# Maximum edge density during layer thinning by triangular pits

A single layer of MoS$_2$ is removed by thermal oxidation at the edges of triangular pits. The model below gives the remaining part of the layer and the length of reactive edge as functions of time. The edge length per area passes through a maximum whose height is set by the pit density alone.

## Model and conventions

The following premises define the model.

1. At $t=0$ the layer is complete except for pit centres of zero size. The centres are placed independently and uniformly, with mean number $N$ per area. No pits are added later.
2. Every pit is an equilateral triangle and cuts through one layer. All pits in the layer have the same orientation. Each edge advances along its outward normal at speed $v$.
3. Where pits overlap, the removed region is the union of the triangles that the pits would form alone.

The remaining fraction $\theta$ is the mean remaining area divided by the original area. The edge density $L$ is the mean length of the border between remaining and removed layer, again per original area, so it has the dimension of an inverse length. Edges of a triangle that lie inside another pit do not count. The symbol $e$ denotes the base of natural logarithms.

Let $r=vt$ be the distance from a pit centre to each of its three edges. This is the inradius of the triangle. Put the centre at the origin and one edge on the line $y=-r$. The corners are then

$$(0,2r),\qquad (\sqrt3\,r,-r),\qquad (-\sqrt3\,r,-r).$$

The side is therefore $2\sqrt3\,r$, and the perimeter $P$ and area $S$ of an isolated pit are

$$P=6\sqrt3\,r,\qquad S=\tfrac12(2\sqrt3\,r)(3r)=3\sqrt3\,r^2 .$$

The result to be derived is

$$\theta(t)=\exp\!\left(-3\sqrt3\,N v^2t^2\right),\qquad
L_{\max}=\sqrt{\frac{6\sqrt3\,N}{e}} .$$

## First derivation: surviving points and swept area

This route finds the remaining area first and obtains the edge length from the rate at which that area shrinks.

**Remaining fraction.** Take an unbounded layer. The centres then form a Poisson process: the number of centres in a region of area $B$ has a Poisson distribution with mean $NB$. Choose a fixed point $Q$ of the layer. Let $T(r)$ be the triangle of inradius $r$ about the origin. A pit centred at $C$ has removed $Q$ if $Q-C$ lies in $T(r)$, which means that $C$ lies in the set $Q-T(r)$. This set is the triangle reflected through its centre and moved to $Q$. Reflection leaves the area unchanged, so the set has area $S$.

The point $Q$ remains if the reflected triangle contains no centre. The Poisson probability of the count zero is $e^{-NS}$. It is the same for every $Q$, and hence equals the mean remaining fraction:

$$\theta=e^{-NS}=\exp\!\left(-3\sqrt3\,N r^2\right)=\exp\!\left(-3\sqrt3\,N v^2t^2\right).$$

**Edge length from the loss of area.** Let the inradius grow from $r$ to $r+dr$. Each exposed piece of edge of length $\ell$ sweeps a strip of area $\ell\,dr$. The sum of these strips differs from the newly removed area through overlaps and through corners, and both differences are of second order in $dr$:

- Edges of different direction have normals that differ by 120°. Two such strips share at most a parallelogram of area $dr^2/\sin 120^\circ=2\,dr^2/\sqrt3$.
- Parallel edges all advance in the same direction. A finite part of the layer contains finitely many edges, so strips in front of different parallel edges are disjoint once $dr$ is small enough.
- At an exposed corner of a pit, the two strips leave out a piece of area $\sqrt3\,dr^2$. For one isolated pit the three corners give $3\sqrt3\,dr^2$, in agreement with the expansion $S(r+dr)=S+P\,dr+3\sqrt3\,dr^2$.

To first order, the area lost per original area is therefore $L\,dr$. With $dr=v\,dt$,

$$\frac{d\theta}{dt}=-vL .$$

Differentiation of the remaining fraction gives

$$L(t)=-\frac1v\frac{d\theta}{dt}=6\sqrt3\,N v t\,\exp\!\left(-3\sqrt3\,N v^2t^2\right).$$

**Maximum.** A second differentiation gives

$$\frac{dL}{dt}=6\sqrt3\,N v\left(1-6\sqrt3\,N v^2t^2\right)\exp\!\left(-3\sqrt3\,N v^2t^2\right).$$

The bracket is positive before the time

$$t_*=\frac{1}{v\sqrt{6\sqrt3\,N}}$$

and negative after it. Hence $L$ rises up to $t_*$ and falls from then on. At $t_*$ the exponent is $-1/2$, and the prefactor is $6\sqrt3\,N v t_*=\sqrt{6\sqrt3\,N}$. Thus

$$L_{\max}=\sqrt{6\sqrt3\,N}\;e^{-1/2}=\sqrt{\frac{6\sqrt3\,N}{e}},\qquad \theta(t_*)=e^{-1/2}.$$

The speed has cancelled from the height of the maximum. It remains in the time $t_*$.

## Second derivation: exposed perimeter of a fixed number of pits

This route counts the edge length directly. It fixes the number of pits, asks how much of each perimeter is still exposed, and finds the maximum from an inequality.

**Counting exposed perimeter.** Take a square piece of layer of area $A$ with periodic boundaries, and place $M=NA$ centres in it independently and uniformly. Let the side of a pit be shorter than the side of the square, $2\sqrt3\,r<\sqrt A$. A pit then does not overlap its own periodic images.

Select one pit and one point on its perimeter. This point belongs to the border of the remaining layer if none of the other $M-1$ pits covers it. The centre of another pit is uniform over the area $A$, so that pit covers the point with probability $S/A$. The other centres are independent of each other and of the selected pit. The probability that the point is exposed is therefore

$$\left(1-\frac SA\right)^{M-1}.$$

This value is the same for every point on the perimeter. The mean exposed length of the selected pit is $P$ times this probability. Two parallel edges of different pits lie on the same line with probability zero, so no exposed length is counted twice. Adding the $M$ pits and dividing by $A$ gives

$$L_M=\frac{M}{A}\,P\left(1-\frac SA\right)^{M-1}
=NP\left(1-\frac{NS}{M}\right)^{M-1}.$$

Now let $M$ and $A$ grow at fixed $N$ and fixed $r$. The condition on the pit side is then met for all sufficiently large $A$, and the power tends to $e^{-NS}$:

$$L=NP\,e^{-NS}=6\sqrt3\,N r\,\exp\!\left(-3\sqrt3\,N r^2\right).$$

The first factor is the total perimeter per area that isolated pits would have. The second is the share of it that other pits have left exposed.

**Maximum from an inequality.** Define the pure number $q=6\sqrt3\,N r^2$. Squaring the edge density gives

$$L^2=\left(6\sqrt3\,N\right)^2r^2\exp\!\left(-6\sqrt3\,N r^2\right)=6\sqrt3\,N\;q\,e^{-q}.$$

The function $e^{q-1}$ is strictly convex, and its tangent at $q=1$ is the line $q$. The function therefore lies above this line except at the point of contact:

$$e^{q-1}\ge q,\qquad\text{hence}\qquad q\,e^{-q}\le\frac1e,$$

with equality at $q=1$ and nowhere else. It follows that

$$L\le\sqrt{\frac{6\sqrt3\,N}{e}} .$$

The bound is reached at the inradius

$$r_*=\frac1{\sqrt{6\sqrt3\,N}} .$$

Neither the bound nor $r_*$ contains the speed. The speed sets the time $t_*=r_*/v$ at which the pits reach this size.

**Remaining fraction.** The layer is complete at $r=0$. The advancing edges remove the area $L\,dr$ per original area in each step $dr$, so

$$\theta=1-\int_0^{r}6\sqrt3\,N r'\exp\!\left(-3\sqrt3\,N r'^2\right)dr'
=\exp\!\left(-3\sqrt3\,N r^2\right).$$

With $r=vt$ this is the stated remaining fraction.

## Numbers for an oxidized MoS$_2$ layer

Let the pit density be 10⁸ cm$^{-2}$. The maximum edge density is then

$L_{\max}=$ 1.96 × 10⁴ cm$^{-1}$,

that is, this many centimetres of edge on each square centimetre of original layer. It is reached when the inradius is 310 nm and the side of an isolated pit is 1070 nm. The remaining fraction at that moment is 0.607.

A time scale requires a speed. For an assumed edge speed of 0.1 nm/s the model gives $t_*=$ 3100 s. With $x=t/t_*$, the two functions take the form

$$\theta=e^{-x^2/2},\qquad \frac{L}{L_{\max}}=x\,e^{(1-x^2)/2}.$$

The table follows from these expressions.

| $x=t/t_*$ | $t$ (s) | $\theta$ | $L$ (cm$^{-1}$) |
|---|---|---|---|
| 1/2 | 1550 | 0.882 | 1.42 × 10⁴ |
| 1 | 3100 | 0.607 | 1.96 × 10⁴ |
| 3/2 | 4650 | 0.325 | 1.57 × 10⁴ |
| 2 | 6200 | 0.135 | 8730 |

If the speed is doubled, every time in the second column is halved and the last two columns stay the same.

Does the edge speed or the pit density set the height of the maximum? The plot shows $L$ against time for $N=$ 10⁸ cm$^{-2}$ and $v=$ 0.1 nm/s, and for two changes made one at a time: twice the speed and four times the pit density. Both changes bring the maximum forward to half the time, but the higher speed leaves its height unchanged, while the higher pit density doubles it.

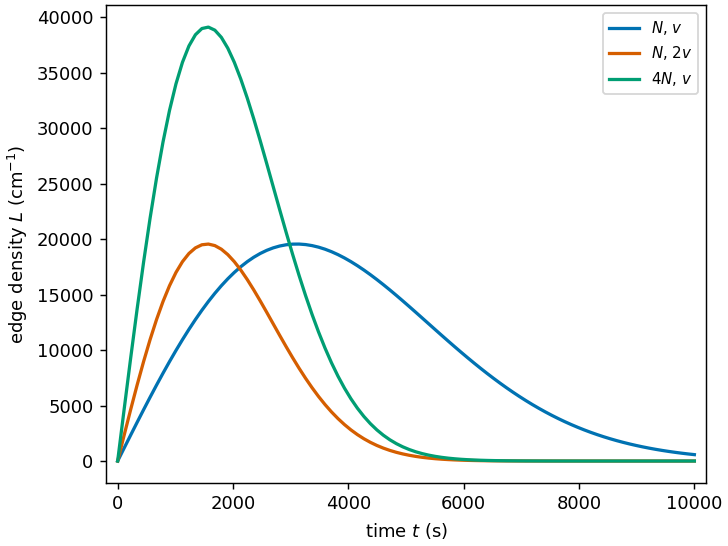

The edge density is at least half its maximum while $x^2e^{1-x^2}\ge 1/4$. The two roots of the corresponding equation are $x=$ 0.319 and $x=$ 1.92. With the assumed speed, this window extends from 990 s to 5960 s.

**Edge sites.** The edge length can be converted into a number of metal atoms. Assume that the pit edges run along the shortest in-plane lattice vectors, with one Mo atom counted per length $a$ of edge. The compiled lattice constant is $a=$ 3.16 Å at 300 K (arXiv:1605.07067), and the model layer is given this value. At the maximum, the number of edge Mo atoms per original area is

$L_{\max}/a=$ 6.19 × 10¹¹ cm$^{-2}$.

One layer of the 2H structure has one Mo atom per cell of area $\sqrt3\,a^2/2$. The edge atoms as a share of all Mo atoms still present are therefore

$$\frac{L_{\max}/a}{e^{-1/2}\cdot 2/(\sqrt3\,a^2)}
=\frac{\sqrt3}{2}\,a\sqrt{6\sqrt3\,N}=\frac{\sqrt3\,a}{2r_*},$$

which amounts to 8.82 × 10⁻⁴.

## Consequences

**Removal rate.** The fraction of the original layer removed per time is $vL$. At constant speed it peaks together with $L$, at the value

$$vL_{\max}=v\sqrt{\frac{6\sqrt3\,N}{e}} .$$

The peak rate is thus proportional to the speed, although the peak edge density does not depend on it. The assumed speed gives 1.96 × 10⁻⁴ s$^{-1}$.

**Speed that varies in time.** Let $v(t)$ be positive and the same for all edges. Then $r=\int_0^t v(t')\,dt'$ replaces $vt$. Both derivations give $\theta$ and $L$ as the same functions of $r$, so the maximum edge density is unchanged, provided that the process lasts until $r=r_*$.

**Pit density from the maximum.** Solving the result for $N$ gives

$$N=\frac{e\,L_{\max}^2}{6\sqrt3}.$$

Doubling the maximum edge density therefore requires four times the pit density.

**Circular pits.** For discs of radius $r$, the perimeter is $2\pi r$ and the area is $\pi r^2$. The counting argument of the second derivation gives $L=2\pi N r\,e^{-\pi N r^2}$. With $q=2\pi N r^2$ this becomes $L^2=2\pi N\,q\,e^{-q}$, and the same inequality yields the maximum $\sqrt{2\pi N/e}$. At equal $N$, triangular pits have a maximum that is larger by the factor

$$\sqrt{\frac{3\sqrt3}{\pi}},$$

which equals 1.29.

**Finite number of pits.** The expression for $L_M$ also gives the maximum in a periodic square with $M\ge 2$ pits, for pit sides shorter than the side of the square. Put $u=S/A$. The condition $2\sqrt3\,r<\sqrt A$ then reads $u<\sqrt3/4$. Then $L_M$ is proportional to $\sqrt u\,(1-u)^{M-1}$. Setting the derivative of its logarithm to zero gives

$$\frac1{2u}=\frac{M-1}{1-u},\qquad u=\frac1{2M-1}.$$

For $M\ge 2$ this value is at most $1/3$ and so meets the condition.

Since $P=2\sqrt{3\sqrt3\,S}$ and $A=M/N$, the maximum is

$$L_{M,\max}=\sqrt{6\sqrt3\,N}\,\sqrt{\frac{2M}{2M-1}}\left(1-\frac1{2M-1}\right)^{M-1}.$$

For $M=$ 100 the ratio $L_{M,\max}/L_{\max}$ is 1.0038. As $M$ grows without bound, the last factor tends to $e^{-1/2}$ and the square root before it tends to 1, which restores the result for the large layer.

## What each route assumes

Both routes use the three premises of the model: a simultaneous start at random centres, equilateral pits with a common edge speed, and removal of the union of the pits. They differ in what they add.

| | First derivation | Second derivation |
|---|---|---|
| Layer | unbounded | periodic square, then $A\to\infty$ at fixed $N$ |
| Pit centres | Poisson process of density $N$ | fixed number $M=NA$, independent and uniform |
| Quantity found first | remaining fraction $\theta$ | edge density $L$ |
| Geometry used | area of an isolated pit | perimeter and area of an isolated pit |
| Area balance $d\theta=-L\,dr$ | needed for $L$ and its maximum | needed for $\theta$, not for $L$ or its maximum |
| Maximum | sign of $dL/dt$ | inequality $q\,e^{-q}\le 1/e$ |

The first route obtains the edge density without counting the exposed part of any perimeter. It relies on every exposed edge moving at the same normal speed, because this makes the lost area proportional to the edge length. The second route obtains the edge density from the pit shapes at one instant. It relies on the independence of the centres, because this makes the exposure probability a product over the other pits.